Dear colleague,

A write pulse of nearly critical width leaves an SRAM cell close to the separatrix between its two states, and noise then decides which bit is stored. Below I calculate the range of pulse widths over which the outcome is random at 77 K. **My first attempt, equations (W1) to (W3), is wrong.** It uses the thermal variance of the resting cell, and in the model that follows it underestimates that range by a factor of 6.71.

## The cell and the noise-free write

I describe the cell by one voltage $x$, the imbalance between its storage nodes, on an effective capacitance $C$. The old bit sits at $x=-x_s$, the new bit at $x=+x_s$, and the separatrix at $x=0$. Near either stored state the cell has a restoring conductance $G_s$. Around the separatrix it has a negative conductance $-G_u$. A rectangular write current $I$ flows from time $0$ to time $t_p$. With $\kappa=G_s/C$, $\lambda=G_u/C$ and $v=I/C$, the equation of motion during the pulse is

$$\dot x=f(x)+v+\xi(t),\qquad f(x)=\begin{cases}-\kappa(x+x_s), & x<-a,\\ \lambda x, & |x|\le a,\\ -\kappa(x-x_s), & x>a.\end{cases}\tag{1}$$

Before and after the pulse the term $v$ is absent. I call $|x|\le a$ the saddle region and its ends the knees. Continuity of $f$ fixes $a=\kappa x_s/(\kappa+\lambda)$. The drift opposing the write is strongest at the knee $x=-a$, where its magnitude is $v_c=\lambda a$. A noise-free write therefore needs a current above $I_c=Cv_c=G_ua$.

The noise $\xi$ is Gaussian and white, with zero mean. I assume that it is the classical Johnson noise of $G_s$ at temperature $T$, with the same strength at every $x$:

$$\langle\xi(t)\xi(t')\rangle=2D\,\delta(t-t'),\qquad D=\frac{k_BT\,G_s}{C^2}=\kappa\,\frac{k_BT}{C}.\tag{2}$$

The assumed parameters are $C$ = 1 fF, $G_s$ = 20 µS, $G_u$ = 5 µS, $x_s$ = 0.4 V and $I$ = 2.4 µA, so all numbers in this letter belong to this model cell. They give $1/\kappa$ = 50 ps, $1/\lambda$ = 200 ps, $a$ = 320 mV, $I_c$ = 1.60 µA and $v$ = 2.40 mV/ps.

Without noise, the speed $\dot x$ starts at $v$ and decays as $e^{-\kappa t}$ until it reaches $v-v_c$ at the knee. It then grows at the rate $\lambda$ and is back at $v$ on the separatrix. Define

$$r=\frac{v}{v-v_c}=\frac{I}{I-I_c}>1.$$

The two stages last $t_1=(\ln r)/\kappa$ and $t_2=(\ln r)/\lambda$, so the critical pulse width is

$$t_c=t_1+t_2=\left(\frac1\kappa+\frac1\lambda\right)\ln r.\tag{3}$$

Here $r$ = 3 and $t_c$ = 275 ps. A pulse of nearly this width ends at

$$x_0=\frac{v}{\lambda}\left[e^{\lambda(t_p-t_c)}-1\right]\simeq v\,(t_p-t_c),\tag{4}$$

where the last form requires $\lambda|t_p-t_c|\ll1$.

For weak noise, a deviation $y$ from the noise-free path obeys $\dot y=f'y+\xi$, with the slope $f'$ taken on that path. Its variance $S=\langle y^2\rangle$ then obeys

$$\dot S=2f'S+2D.\tag{5}$$

A write error means that the cell settles back into the old state, and I call its probability $P$. The rms timing blur $\sigma_t$ is the standard deviation of the density $-dP/dt_p$.

## The wrong attempt

The pulse leaves the cell at a mean distance

$$x_0=v\,(t_p-t_c)\tag{W1}$$

beyond the separatrix. For the resting cell, (5) with $f'=-\kappa$ has the stationary solution $S=D/\kappa=k_BT/C$, in agreement with equipartition. I therefore take the fluctuation that competes with $x_0$ to be Gaussian, with variance

$$\Sigma_W^2=\frac{D}{\kappa}=\frac{k_BT}{C}.\qquad\text{(wrong)}\tag{W2}$$

The write fails when this fluctuation is more negative than $-x_0$, which gives

$$P_W=\frac12\operatorname{erfc}\!\left[\frac{t_p-t_c}{\sqrt2\,\sigma_W}\right],\qquad \sigma_W=\frac{\Sigma_W}{v}=\frac{\sqrt{k_BTC}}{I}.\qquad\text{(wrong)}\tag{W3}$$

At 77 K this says that $\Sigma_W$ = 1.03 mV and that the blur is 0.430 ps.

## The symptom

The blur in (W3) contains neither $\lambda$ nor $I_c$. Lower the current towards $I_c$: the time $t_2$ spent in the saddle region grows without bound, yet $\sigma_W$ tends to the finite value $\sqrt{k_BTC}/I_c$. The cell is supposed to stay arbitrarily long where nothing restores it, and to collect no noise while it is there.

Equation (5) turns this into a contradiction. In the saddle region $f'=\lambda>0$, so $\dot S\ge2D$: the variance grows at least as fast as in free diffusion. At the end of a critical pulse,

$$S\ge2Dt_2=\frac{2\kappa\ln r}{\lambda}\,\frac{k_BT}{C}.\tag{6}$$

For our cell the factor in front of $k_BT/C$ is 8.79. This lower bound already exceeds the whole variance allowed by (W2). The factor does not depend on $D$, so the contradiction persists however weak the noise is made.

## The faulty line

The fault is in (W2). The value $D/\kappa$ is a balance between the noise input $2D$ and the restoring term $-2\kappa S$ in (5). In the saddle region that term becomes $+2\lambda S$, and no positive stationary variance exists. Fluctuations brought into this region are amplified, and new ones accumulate on top of them.

Line (W2) also treats the outcome as settled when the pulse ends. The noise continues to act, and it can carry a cell that was released on the correct side back across the separatrix. The variance that competes with $x_0$ must include the noise before, during and after the pulse, each part weighted by its amplification.

## The mended derivation

**After the pulse.** Let the pulse end at a definite position $x_e$ in the saddle region, and count the time $t$ from that moment. The solution of $\dot x=\lambda x+\xi$ is

$$x(t)=e^{\lambda t}\left[x_e+\int_0^t e^{-\lambda s}\,\xi(s)\,ds\right].$$

For $\lambda t\gg1$ the integral converges to a Gaussian variable $\eta$ with zero mean and variance

$$\langle\eta^2\rangle=2D\int_0^\infty e^{-2\lambda s}\,ds=\frac{D}{\lambda}.\tag{7}$$

I require $\sqrt{D/\lambda}\ll a$, so that the sign of the bracket is settled before the cell reaches a knee, and I exclude later thermal flips of the stored bit. The write then fails when $x_e+\eta<0$, with probability

$$P(x_e)=\frac12\operatorname{erfc}\!\left[x_e\sqrt{\frac{\lambda}{2D}}\right].\tag{8}$$

If the pulse delivered the cell to $x_e=x_0=v(t_p-t_c)$ without scatter, the timing blur would be

$$\sigma_{\rm after}=\frac1v\sqrt{\frac{D}{\lambda}}.\tag{9}$$

This part is set by the growth rate $\lambda$ of the saddle, where (W3) has the relaxation rate $\kappa$ of the stored state.

**During the pulse.** The end position $x_e$ is itself random. I take the cell to be in equilibrium before the write, so $S=D/\kappa$ at the start. The constant drive does not change the slope $f'=-\kappa$, and $S$ keeps this value up to the knee. Because $f$ is continuous, the deviation passes the knee without a jump. After a further time $t'$ in the saddle region, the solution of (5) is

$$S(t')=\frac{D}{\kappa}\,e^{2\lambda t'}+\frac{D}{\lambda}\left(e^{2\lambda t'}-1\right).$$

At the end of a critical pulse $t'=t_2$ and $e^{\lambda t_2}=r$. Thus $x_e$ is Gaussian about $x_0$, with variance

$$S_e=r^2\,\frac{D}{\kappa}+(r^2-1)\,\frac{D}{\lambda}.\tag{10}$$

**Both together.** White noise after the pulse is independent of the noise before its end. The deciding variable $x_e+\eta$ is therefore Gaussian, with mean $x_0$ and variance

$$\Sigma^2=S_e+\frac{D}{\lambda}=r^2D\left(\frac1\kappa+\frac1\lambda\right).\tag{11}$$

This replaces (W2). Ending the pulse at $t_p$ instead of $t_c$ multiplies $\Sigma$ by $e^{\lambda(t_p-t_c)}$, which is 1 at the order kept in (4). With $\sigma_t=\Sigma/v$ and $r/v=1/(v-v_c)$, the result is

$$P=\frac12\operatorname{erfc}\!\left[\frac{t_p-t_c}{\sqrt2\,\sigma_t}\right],\qquad \sigma_t=\frac{\sqrt{D/\lambda+D/\kappa}}{v-v_c}=\frac{\sqrt{k_BTC\,(1+G_s/G_u)}}{I-I_c}.\tag{12}$$

The blur now grows as $I$ approaches $I_c$, which removes the symptom. For a strong drive, $v\gg v_c$, and a stiff stored state, $\kappa\gg\lambda$, it reduces to the saddle result (9), $\sqrt{D/\lambda}/v$.

**Range of validity.** Besides (1), (2) and $I>I_c$, I used $\lambda|t_p-t_c|\ll1$, and the deciding fluctuations must fit inside the saddle region, $\Sigma\ll a$. Equation (5) takes the slope on the noise-free path, so the scatter in the time of passing the knee must be short compared with $1/\kappa$ and $1/\lambda$. That scatter is $\sqrt{D/\kappa}/(v-v_c)$, less than $\sigma_t$, and the condition $(\kappa+\lambda)\sigma_t\ll1$ suffices. At 77 K the model has $\Sigma/a$ = 0.022 and $(\kappa+\lambda)\sigma_t$ = 0.072.

## The size of the error at 77 K

Dividing (12) by (W3) gives

$$\frac{\sigma_t}{\sigma_W}=\frac{I}{I-I_c}\sqrt{1+\frac{\kappa}{\lambda}}.\tag{13}$$

Both factors exceed 1, so the slip underestimates the blur throughout the range of validity. For our cell $\Sigma$ = 6.92 mV and $\sigma_t$ = 2.88 ps, against the wrong 0.430 ps. The contributions to (11) are listed below; the blurs add in quadrature.

| Source | Variance in units of $k_BT/C$ | Value | Blur (ps) |
|---|---|---|---|
| Resting fluctuation, amplified | $r^2$ | 9 | 1.29 |
| Noise in the saddle region during the pulse | $(r^2-1)\kappa/\lambda$ | 32 | 2.43 |
| Noise after the pulse | $\kappa/\lambda$ | 4 | 0.859 |
| Total | $r^2(1+\kappa/\lambda)$ | 45 | 2.88 |
| Wrong attempt | $1$ | 1 | 0.430 |

The largest contribution is the noise collected in the saddle region while the pulse is still on. Even the noise after the pulse, taken alone, gives a larger blur than (W3).

Suppose you want an error probability of 0.001. The Gaussian form requires $t_p-t_c$ to be 3.09 times the blur. The wrong formula then prescribes a margin of 1.33 ps, at which (12) gives an error probability of 0.32. The margin required by (12) is 8.91 ps, for which the expansion parameter $\lambda(t_p-t_c)$ is 0.045.

At fixed $C$, $G_s$, $G_u$, $x_s$ and $I$, both blurs scale as $\sqrt T$. Cooling from 300 K to 77 K multiplies each by 0.507 and leaves the ratio (13) unchanged, so a test of the $\sqrt T$ law cannot expose the slip. In this cell the slip outweighs the gain from cooling: the mended blur at 77 K is larger than the 0.848 ps that (W3) predicts at 300 K.

A scan of the write current does separate the two formulas. At each current, find the pulse width at which half the writes fail, and read the blur from the slope there, $|dP/dt_p|=1/(\sqrt{2\pi}\,\sigma_t)$. For the model at 77 K the predictions are:

| $I$ (µA) | $t_c$ (ps) | Wrong blur (ps) | Mended blur (ps) | Ratio |
|---|---|---|---|---|
| 2.4 | 275 | 0.430 | 2.88 | 6.71 |
| 3.2 | 173 | 0.322 | 1.44 | 4.47 |
| 4.8 | 101 | 0.215 | 0.720 | 3.35 |

Plot $1/\sigma_t$ against $I$. Both formulas give a straight line, but the line from (W3) passes through the origin, whereas the line from (12) extrapolates to zero at $I_c$, the same current at which the critical pulse width (3) diverges.

The inverse blur is plotted below against $I$ for the model cell at 77 K, with $C$, $G_s$, $G_u$ and $x_s$ held fixed and the mended values of the table marked as points. The line from (12) starts at $I_c$ = 1.60 µA instead of the origin, and its slope is smaller than that of the wrong line by the factor $\sqrt{1+G_s/G_u}$ = 2.24. Just above $I_c$ it is an extrapolation, because $(\kappa+\lambda)\sigma_t\ll1$ fails there; below $I_c$, where (12) does not apply, I draw it at zero.

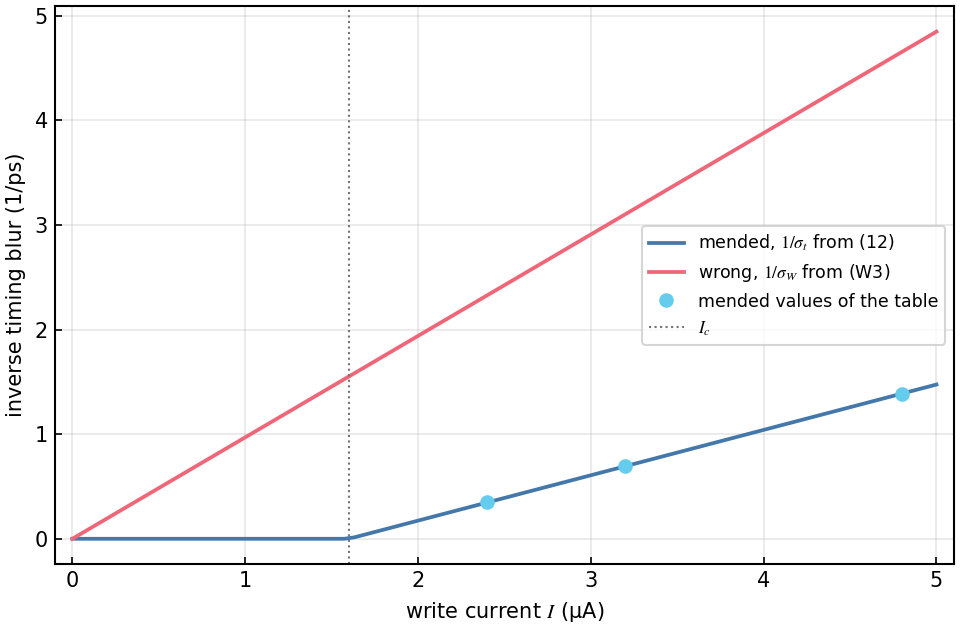

With best regards